## The repair front in an oxide channel annealed in oxygen

An oxide film fills the half-space $y>0$ below its surface and contains immobile oxygen vacancies of uniform density $N_v$. Oxygen enters at $y=0$ and moves as a neutral mobile species of density $C(y,t)$ and diffusivity $D$. Each mobile oxygen atom fills one vacancy. All densities are numbers per volume, and fluxes are positive into the film.

The net flux through the surface is taken as $k\,[C_s-C(0,t)]$. Here $k$ is an exchange coefficient with the dimension of a velocity, and $C_s$ is the mobile density at which the net exchange vanishes under the chosen gas. The gas, the temperature and hence $C_s$, $k$ and $D$ are held constant. Two further premises define the regime: $C_s\ll N_v$, and filling so fast that a sharp front at depth $x(t)$ separates repaired from unrepaired oxide. Problem 3 turns the first premise into an error bound, and Problem 4 turns the second into a length.

### Problem 1: Flux through the repaired layer

The front stands at depth $x$. Mobile oxygen is consumed there, so $C(x)=0$. Neglect the change of the mobile oxygen stored in the repaired layer, and find the flux $J$ that reaches the front.

**Solution.** Without a change in storage, the flux is the same at every depth $0<y<x$. Fick's law $J=-D\,dC/dy$ then gives a linear profile, which falls from $C(0)$ to zero:

$$J=\frac{D\,C(0)}{x}.$$

The same flux crosses the surface, so $J=k[C_s-C(0)]$. Equating the two expressions gives

$$C(0)=C_s\,\frac{kx}{D+kx},\qquad J=\frac{C_s}{1/k+x/D}.$$

The surface and the repaired layer act as resistances in series, $1/k$ and $x/D$. The first is fixed and the second grows with the front depth.

### Problem 2: The law of the front

Find $x(t)$ for $x(0)=0$, its limits at early and late times, and the depth at which the growth changes character.

**Solution.** While the front advances by $dx$, it fills $N_v\,dx$ vacancies per area. These need $J\,dt$ oxygen atoms per area, hence

$$N_v\frac{dx}{dt}=\frac{C_s}{1/k+x/D}.$$

Separating the variables and integrating from $x=0$ at $t=0$ gives

$$\boxed{\;\frac{x^2}{2D}+\frac{x}{k}=\frac{C_s t}{N_v}\;}$$

With $\tau=C_st/N_v$, the positive root of this quadratic equation is

$$x=\frac{D}{k}\left(\sqrt{1+\frac{2k^2\tau}{D}}-1\right).$$

For $\tau\ll D/k^2$ the root expands to $x\simeq k\tau$, which is linear growth set by the surface. For $\tau\gg D/k^2$ it becomes $x\simeq\sqrt{2D\tau}$, which is square-root growth set by diffusion. The two limiting curves meet where $k\tau=\sqrt{2D\tau}$, that is, at the depth

$$x_c=\frac{2D}{k}.$$

At this same depth the two terms on the left of the boxed law are equal. The front itself reaches $x_c$ at $\tau=4D/k^2$, or

$$t_c=\frac{4DN_v}{k^2C_s}.$$

The change is gradual. The local growth exponent follows from the rate equation and the boxed law:

$$\frac{d\ln x}{d\ln t}=\frac{t}{x}\frac{dx}{dt}=\frac{1+kx/(2D)}{1+kx/D}.$$

It falls from 1 at small depth towards $1/2$ at large depth and equals $2/3$ at $x_c$.

The crossover from linear to square-root growth is plotted as $x/x_c$ against $t/t_c$, with both axes logarithmic; in these scaled variables the curves are the same for all constant values of $D$, $k$, $C_s$ and $N_v$. The boxed law follows the surface limit at early times and approaches the diffusion limit at late times, staying below both. The two limits meet at the depth $x_c$ at half the time $t_c$ that the front itself needs to reach it.

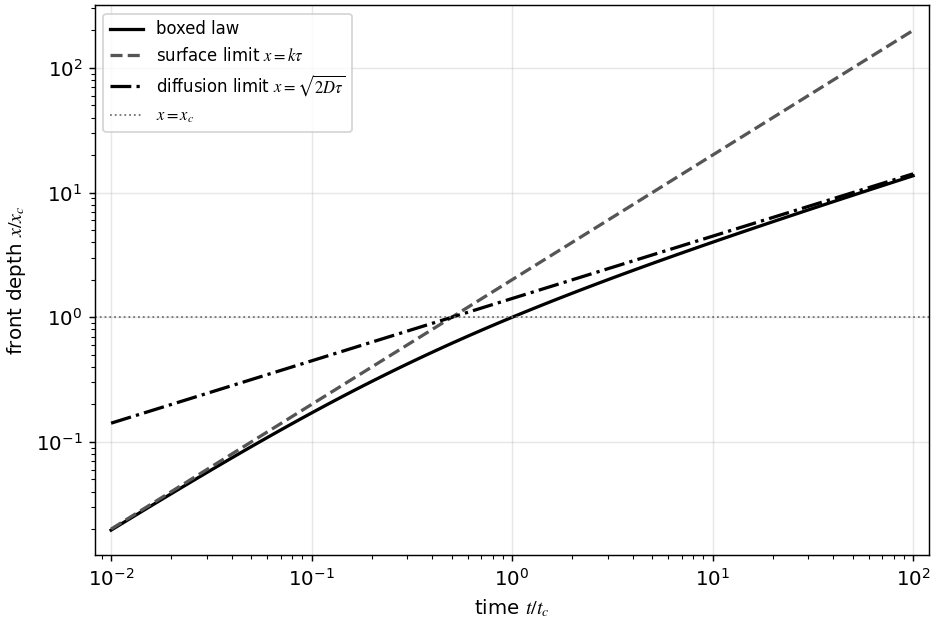

### Problem 3: What the stored mobile oxygen changes

Keep the sharp front but restore the storage neglected in Problem 1. The density now obeys

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial y^2}\quad(0<y<x(t)),\qquad C(x,t)=0,$$

$$-D\left.\frac{\partial C}{\partial y}\right|_{0}=k[C_s-C(0,t)],\qquad N_v\frac{dx}{dt}=-D\left.\frac{\partial C}{\partial y}\right|_{x}.$$

Show that the time to reach a depth $x$ exceeds the value from the boxed law by at most the fraction $C_s/N_v$.

**Solution.** Weight the diffusion equation with the series resistance down to depth $y$,

$$G(y)=\frac1k+\frac yD .$$

Since $C$ vanishes at the front, the moving upper limit contributes nothing to the time derivative of $\int_0^x GC\,dy$. Integration by parts, with $G'=1/D$, gives

$$\frac{d}{dt}\int_0^x GC\,dy
= D\,G(x)\left.\frac{\partial C}{\partial y}\right|_x
- D\,G(0)\left.\frac{\partial C}{\partial y}\right|_0
+C(0,t).$$

By the condition at the front, the first term is $-G(x)N_v\,dx/dt$. By the condition at the surface, the second is $C_s-C(0,t)$. The surface density cancels:

$$\frac{d}{dt}\int_0^x GC\,dy=C_s-N_v\,G(x)\frac{dx}{dt}.$$

Integrating from $t=0$, where $x=0$, yields

$$N_v\left(\frac{x}{k}+\frac{x^2}{2D}\right)+\int_0^x\left(\frac1k+\frac yD\right)C\,dy=C_st .$$

The integral is the correction due to storage. To bound it, use the maximum principle for the diffusion equation: an extreme value of $C$ outside the range from 0 to $C_s$ would have to lie at the surface. A maximum above $C_s$ there requires $\partial C/\partial y\le0$, whereas the surface condition would make this slope positive. A negative minimum there requires $\partial C/\partial y\ge0$, whereas the surface condition would make the slope negative. Hence $0\le C\le C_s$, and the integral lies between zero and $C_s(x/k+x^2/2D)$. Writing $t_0(x)$ for the time from the boxed law, we obtain

$$t_0(x)\le t(x)\le\left(1+\frac{C_s}{N_v}\right)t_0(x).$$

The bound holds for every ratio of surface to diffusion resistance. It shows that $C_s\ll N_v$ is sufficient for neglecting storage in the boxed law.

### Problem 4: The thickness of the front

Let filling proceed at the finite rate $\kappa CV$ per volume, where $V$ is the local vacancy density. Find the distance over which $V$ rises from $N_v/10$ to $9N_v/10$. Take the front speed $v=dx/dt$ as constant during the passage of the front, and neglect storage of mobile oxygen within it.

**Solution.** Let $\xi=y-x(t)$ be the distance from the moving front. A profile that travels unchanged has $\partial V/\partial t=-v\,dV/d\xi$, so

$$v\frac{dV}{d\xi}=\kappa CV,\qquad D\frac{d^2C}{d\xi^2}=\kappa CV.$$

Introduce the length $\ell=\sqrt{D/(\kappa N_v)}$ and the scaled quantities

$$z=\frac{\xi}{\ell},\qquad V=N_v e^{-p},\qquad C=\frac{vN_v\ell}{D}\,c .$$

The first equation becomes $dp/dz=-c$. The two right-hand sides are equal, so $D\,dC/d\xi-vV$ is constant. Far ahead of the front $dC/d\xi=0$ and $V=N_v$, which gives

$$\frac{dc}{dz}=e^{-p}-1.$$

Dividing this by $dp/dz$ yields $c\,dc/dp=1-e^{-p}$. Since $c=0$ where $p=0$,

$$c=\sqrt{2\,(p-1+e^{-p})}.$$

The required thickness is therefore

$$W=\ell\int_{\ln(10/9)}^{\ln 10}\frac{dp}{\sqrt{2\,(p-1+e^{-p})}}=s\,\ell,\qquad s=\ $$ 3.45.

The speed $v$ has dropped out, so the thickness does not change as the front slows. The sharp-front premise reads $W\ll x$.

If every encounter within a capture radius $a$ fills a vacancy, Smoluchowski's steady rate for dilute immobile sites, $a^3N_v\ll1$, is $\kappa=4\pi aD$. Then

$$\ell=\frac{1}{\sqrt{4\pi aN_v}},$$

and the diffusivity drops out as well.

### Problem 5: An In₂O₃ channel in ozone

An In₂O₃ channel film of thickness 40 nm is exposed to ozone at 200 °C. In the model, ozone supplies oxygen by $\mathrm{O_3\to O_2+O(film)}$, and the back interface passes no oxygen. The following parameters are assumed for this model film at the anneal temperature:

- vacancy density $N_v$ = 2 × 10²⁰ cm⁻³
- mobile density at zero net exchange $C_s$ = 2 × 10¹⁸ cm⁻³
- diffusivity $D$ = 2 × 10⁻¹³ cm²/s
- exchange coefficient $k$ = 2 × 10⁻⁷ cm/s
- capture radius $a$ = 0.4 nm, with filling at every encounter

Find the crossover depth, the state of the film after 1800 s, and the time for the front to reach the back interface. Test both premises, and determine which parameter shortens the anneal most when it alone is doubled.

**Solution.**

*Crossover.* The depth $x_c=2D/k$ is 20 nm, and the front reaches it after 33.3 minutes. It lies inside the film, so the surface term and the diffusion term both matter.

*Partial anneal.* After 1800 s the explicit root of Problem 2 gives a repaired depth of 18.6 nm. The vacancies left per area are $N_v(L-x)$ = 4.27 × 10¹⁴ cm⁻².

*Full anneal.* Setting $x=L$ in the boxed law gives

$$t_L=\frac{N_v}{C_s}\left(\frac Lk+\frac{L^2}{2D}\right),$$

which is 100 minutes. The surface term contributes the fraction 0.333 of this time.

*Storage.* The ratio $C_s/N_v$ is 0.0100. By Problem 3, the time with storage included lies between 100 and 101 minutes.

*Sharpness.* The length $\ell$ is 0.997 nm and the front thickness $W$ is 3.44 nm, a fraction 0.0860 of the film thickness. The dilution measure $a^3N_v$ is 0.0128. The time $t_L$ thus marks the arrival of a front of this thickness at the back interface, and some vacancies within it are still unfilled at that moment.

*Doubling one parameter.* The boxed law gives these factors for the full anneal time:

| Doubled parameter | New time divided by $t_L$ |
|---|---|
| $k$ | 0.833 |
| $D$ | 0.667 |
| $C_s$ | 0.500 |

Doubling $C_s$ shortens the anneal most, because it divides both terms by two, whereas $k$ and $D$ each act on one term. These times and depths belong to the model film with the assumed parameters.